\section*{Friction power and torque split at matched platen and carrier speeds}

\subsection*{Problem}

A silicon carbide wafer of diameter $150\,\mathrm{mm}$ is polished at high pressure with a permanganate slurry. The carrier presses the wafer against the pad with the uniform pressure $p=40\,\mathrm{kPa}$. Platen and carrier turn in the same sense, each at $f=1.25$ revolutions per second. Their parallel axes are fixed in space, a distance $d=180\,\mathrm{mm}$ apart. The pad is a disc of radius $300\,\mathrm{mm}$ centred on the platen axis.

The friction coefficient between wafer and pad, with the slurry present, is assumed to be $\mu=0.4$ at every point and every sliding speed. The numerical answers are therefore those of this model.

Find:
\begin{enumerate}
\item[(a)] the sliding speed at each point of the wafer;
\item[(b)] the total friction force and the power dissipated by friction;
\item[(c)] the torque and power that each of the two drives supplies;
\item[(d)] the changes in (c), to first order in $s$, when the carrier is slowed by the fraction $s=0.04$ while the platen keeps its speed.
\end{enumerate}

\paragraph{Premises.} The wafer turns rigidly with the carrier, and both rotations are steady. Friction between wafer and pad is the one load counted: bearing losses and the contact of a retaining ring are left out. The wafer lies wholly on the pad, since $d+R$ is smaller than the pad radius, where $R$ is the wafer radius.

\paragraph{Conventions.} Look down on the platen and count counterclockwise rotation and torque as positive. Put the origin on the platen axis and the wafer centre at $(d,0)$. A point of the wafer has the offset $(x,y)$ from the wafer centre, so it sits at $(d+x,\,y)$. The angular speeds are $\Omega_p$ for the platen and $\Omega_c$ for the carrier. A drive's power is positive when the drive delivers energy.

\subsection*{Step 1: the sliding velocity}

\textbf{Pause and predict.} The rim of the wafer moves faster about the wafer centre than the interior does. Does the rim also slide faster over the pad?

Write down both velocities at the same place. The pad turns about the origin and the wafer about its own centre:
\begin{equation}
\mathbf v_{\mathrm{pad}}=\Omega_p\,(-y,\;d+x),\qquad
\mathbf v_{\mathrm{wafer}}=\Omega_c\,(-y,\;x).
\end{equation}
The velocity of the pad relative to the wafer is the difference,
\begin{equation}
\mathbf u=\bigl(-(\Omega_p-\Omega_c)\,y,\;\;\Omega_p d+(\Omega_p-\Omega_c)\,x\bigr).
\label{eq:u}
\end{equation}
Now set $\Omega_p=\Omega_c=\Omega$. Both terms that depend on position vanish:
\begin{equation}
\mathbf u=(0,\;\Omega d).
\end{equation}
The rim slides exactly as fast as the centre, and in the same direction. With $\Omega=2\pi f=7.85\,\mathrm{rad/s}$, the answer to (a) is
\begin{equation}
u=\Omega d=(7.85\,\mathrm{s^{-1}})(0.180\,\mathrm{m})=1.41\,\mathrm{m/s}.
\end{equation}

\subsection*{Step 2: force and dissipated power}

Friction pulls the wafer along with the pad. The friction force on the wafer per unit area is
\begin{equation}
\mathbf t=\mu p\,\frac{\mathbf u}{|\mathbf u|},
\label{eq:t}
\end{equation}
and the pad feels $-\mathbf t$. At matched speeds $\mathbf t=(0,\mu p)$ over the whole wafer, so the forces add without any cancellation. With the area $A=\pi R^2=177\,\mathrm{cm^2}$, the normal load is $pA=707\,\mathrm{N}$ and the friction force is
\begin{equation}
F=\mu pA=283\,\mathrm{N}.
\end{equation}

\textbf{Pause and predict.} Which speed belongs in the dissipated power: the speed of the pad, the speed of the wafer, or the sliding speed?

Friction does work on the wafer at the rate $\mathbf t\cdot\mathbf v_{\mathrm{wafer}}$ per unit area, and on the pad at the rate $-\mathbf t\cdot\mathbf v_{\mathrm{pad}}$. Their sum is $-\mathbf t\cdot\mathbf u$. The mechanical power lost per unit area is thus $\mathbf t\cdot\mathbf u=\mu p|\mathbf u|$, which contains the sliding speed. Integration over the wafer gives
\begin{equation}
P=\mu pA\,\Omega d.
\label{eq:P}
\end{equation}
In numbers, the answer to (b) is
\begin{equation}
P=(283\,\mathrm{N})(1.41\,\mathrm{m/s})=400\,\mathrm{W}.
\end{equation}
The dissipation is uniform over the wafer, with the areal density $P/A=22.6\,\mathrm{kW/m^2}$.

\subsection*{Step 3: who pays for it?}

\textbf{Pause and predict.} Both drives turn at the same speed. Do they share the power equally?

Take the torques about each drive's own axis. Friction exerts on the wafer, about the wafer centre, the torque
\begin{equation}
M_w=\int (x\,t_y-y\,t_x)\,dA .
\label{eq:Mw}
\end{equation}
On the pad, about the platen axis, it exerts
\begin{equation}
M_{\mathrm{pad}}=-\int\bigl[(d+x)\,t_y-y\,t_x\bigr]\,dA=-(F_y d+M_w),
\qquad F_y=\int t_y\,dA .
\end{equation}
In steady rotation each drive balances the friction torque on its own side:
\begin{equation}
T_c=-M_w,\qquad T_p=F_y d+M_w .
\label{eq:T}
\end{equation}

At matched speeds $t_x=0$ and $t_y=\mu p$. The torque on the wafer becomes
\begin{equation}
M_w=\mu p\int x\,dA=0,
\end{equation}
because each area element at $x$ has a partner at $-x$. Hence
\begin{equation}
T_c=0,\qquad T_p=\mu pA\,d .
\end{equation}
For the data of the problem,
\begin{equation}
T_p=(283\,\mathrm{N})(0.180\,\mathrm{m})=50.9\,\mathrm{N\,m}.
\end{equation}
The powers are torque times angular speed:
\begin{equation}
P_c=\Omega T_c=0,\qquad P_p=\Omega T_p=\mu pA\,\Omega d=400\,\mathrm{W}.
\end{equation}
This answers (c). The platen drive supplies all of the dissipated power, and the carrier drive supplies none.

\textbf{Pause and check the bookkeeping.} The friction force $F$ also pushes the carrier sideways. Where is the work done against it?

The carrier's support holds the axis in place with a force $-F$ along $y$. That axis does not move, so the support does no work. The energy account therefore closes with the two drives alone.

\subsection*{Step 4: a slightly slower carrier}

Now let $\Omega_p=\Omega$ and $\Omega_c=(1-s)\Omega$.

\textbf{Pause and predict.} Will the carrier drive have to push the wafer forward, or hold it back?

Equation~\eqref{eq:u} gives
\begin{equation}
\mathbf u=\Omega d\left(-\frac{s\,y}{d},\;1+\frac{s\,x}{d}\right),\qquad
|\mathbf u|=\Omega d\left(1+\frac{s\,x}{d}\right)+O(s^2).
\end{equation}
Divide the first by the second. To first order in $s$ the friction stress is
\begin{equation}
\mathbf t=\mu p\left(-\frac{s\,y}{d},\;1\right).
\end{equation}
Its $y$ component is unchanged, so $F_y=\mu pA=F$ to this order. The small $x$ component has opposite signs on the two sides of the line $y=0$, and this produces a torque. Insert $\mathbf t$ into Eq.~\eqref{eq:Mw}:
\begin{equation}
M_w=\mu p\int\left(x+\frac{s\,y^2}{d}\right)dA .
\end{equation}
The first term integrates to zero. For the second, a disc has $\int y^2\,dA=\pi R^4/4=AR^2/4$, so
\begin{equation}
M_w=\mu pA\,\frac{sR^2}{4d}=0.0884\,\mathrm{N\,m}.
\label{eq:M1}
\end{equation}
The sign is positive: the faster pad drives the wafer forward. By Eq.~\eqref{eq:T} the carrier drive must hold it back, with $T_c=-M_w$.

As a check on the expansion, numerical integration of Eq.~\eqref{eq:Mw} with the full stress of Eq.~\eqref{eq:t} gives $0.0884\,\mathrm{N\,m}$.

\textbf{Pause and predict.} The carrier drive now absorbs power. Does the platen drive supply less than before, the same, or more?

Since $M_w$ is already of first order in $s$, the factor $1-s$ in $\Omega_c$ changes $P_c$ at second order, and it is dropped:
\begin{equation}
P_c=-\Omega M_w=-0.694\,\mathrm{W}.
\end{equation}
The platen torque from Eq.~\eqref{eq:T} is $Fd+M_w$, so
\begin{equation}
P_p=\Omega\,(Fd+M_w)=400.41\,\mathrm{W}.
\end{equation}
The platen drive supplies more than before. The sum of the two powers is
\begin{equation}
P_p+P_c=\Omega Fd=399.72\,\mathrm{W},
\end{equation}
which is the dissipation at matched speeds. To first order, slowing the carrier leaves the total unchanged. It sends an extra power $\Omega M_w$ from the platen drive through the wafer into the carrier drive, which acts as a brake. This answers (d).

The first-order carrier power $-\Omega M_w$ is compared here with the full power $(1-s)\Omega T_c$, whose torque follows from the stress of Eq.~\eqref{eq:t}, for a platen kept at $1.25$ revolutions per second, with $p=40\,\mathrm{kPa}$, $\mu=0.4$, $d=180\,\mathrm{mm}$ and a wafer diameter of $150\,\mathrm{mm}$. The two curves lie close together at the problem's $s=0.04$. Farther out the first-order line keeps falling, while the full braking power passes through a maximum and returns to zero when the carrier stands still at $s=1$.

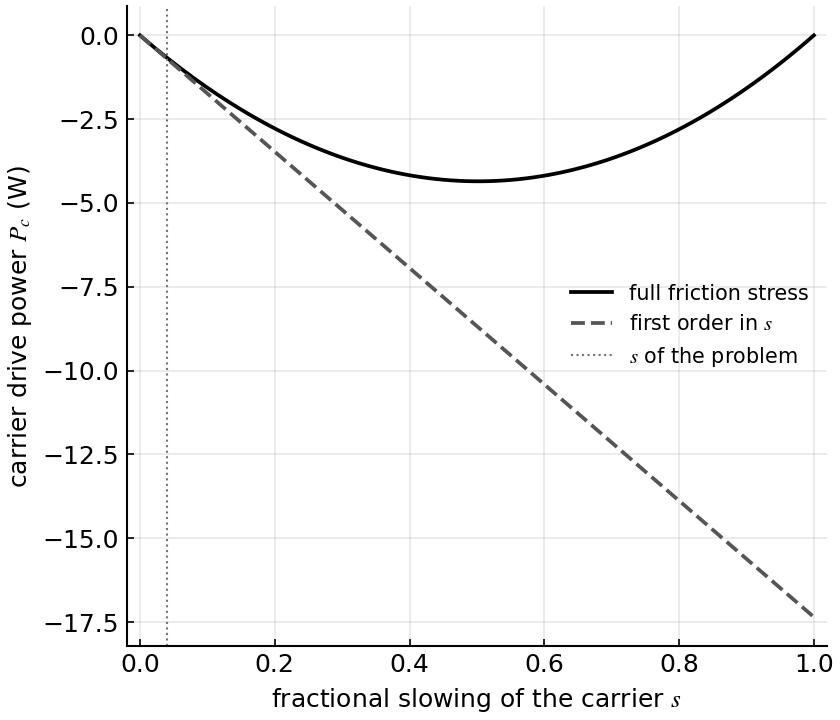

\subsection*{Results side by side}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Matched speeds & Carrier slowed by $s$ \\
\hline
Platen torque $T_p$ (N\,m) & $50.894$ & $50.982$ \\
Carrier torque $T_c$ (N\,m) & $0$ & $-0.0884$ \\
Platen power $P_p$ (W) & $399.72$ & $400.41$ \\
Carrier power $P_c$ (W) & $0$ & $-0.694$ \\
Sum of powers (W) & $399.72$ & $399.72$ \\
\hline
\end{tabular}
\end{center}
The right-hand column holds to first order in $s$.

\subsection*{One last prediction}

Return to matched speeds, and let the pressure vary with the distance $r$ from the wafer centre while the total load $N=\int p(r)\,dA$ stays the same. Which of the matched-speed results in the table change?

\textbf{Answer.} None of them. The sliding velocity does not depend on the pressure, so it remains $(0,\Omega d)$. The friction force is $\mu N$, and the dissipated power is $\mu N\Omega d$. The torque about the wafer centre is
\begin{equation}
M_w=\mu\int x\,p(r)\,dA=0,
\end{equation}
because points at $x$ and $-x$ with the same $y$ have the same $r$ and hence the same pressure. The platen drive again supplies the whole power. What does change is the local dissipation $\mu p(r)\,\Omega d$, which follows the pressure.